Hi Noor,

You asked whether one film thickness is enough to get the ferroelectric's own coercive field when you don't know how well the electrodes screen. It isn't. Make two films with the same electrodes, near 20 and 30 nm, and divide the difference in coercive voltage by the difference in thickness. The electrodes then almost cancel out.

You can try this on the map below. It comes from a simple energy model of a film with a polarization of 20 µC/cm² and a susceptibility of 100, both round values. The coercive voltage is the voltage at which the polarization flips. The screening length $s$ measures how imperfectly the two electrodes together cancel the charge on the film's faces; $s=0$ is perfect.

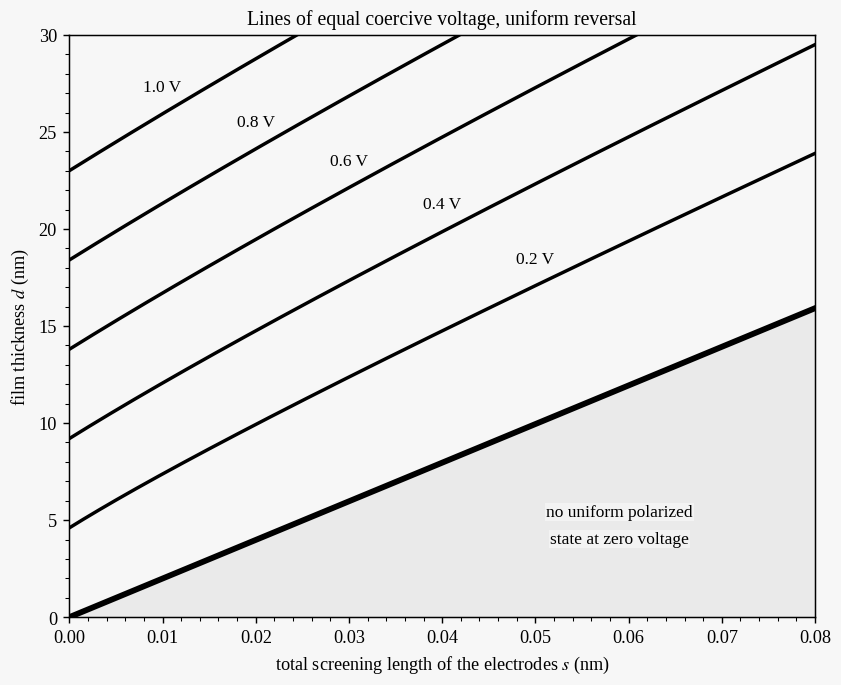

Go up from $s=0.02$ nm and read the thickness where you meet the 0.6 V line, then the 1.0 V line. Call them $d_1$ and $d_2$. The field you want isn't plotted, but it follows from

$$E_c\approx\frac{1.0\ \text{V}-0.6\ \text{V}}{d_2-d_1}.$$

You should get a little over 40 MV/m (1 V/nm is 1000 MV/m). Now repeat it on the left edge, where the electrodes are perfect. Both thicknesses are smaller there, but their difference is nearly the same, and so is the field.

Compare that with using a single film: 0.6 V divided by your $d_1$ comes out more than a quarter too low.

The subtraction works because of how the electrode effect scales. Uncancelled charge on the faces creates a field that opposes the polarization and makes it easier to flip. In a thicker film this field is weaker, roughly as $1/d$, but it acts across a greater thickness. The coercive voltage is therefore lowered by about the same amount in both films, and a constant drops out of a difference.

Keep both films well above the thick line, where the coercive voltage reaches zero. At $s=0.02$ nm, compare the gap between that line and the 0.2 V line with the gaps higher up. It is clearly wider, so the same division there would give too small a field. So close to the limit, the opposing field has greatly weakened the polarization itself, and the voltage loss is no longer constant. A third film halfway between your two is a useful check: equal steps in thickness should give nearly equal steps in voltage.

One condition matters for your samples: the map assumes that the whole film reverses at once. Real films usually switch region by region, starting at defects or existing domain walls, and at lower fields. If yours do, the two-film result won't be the uniform-reversal field that you read from the map.

Best,
Tomasz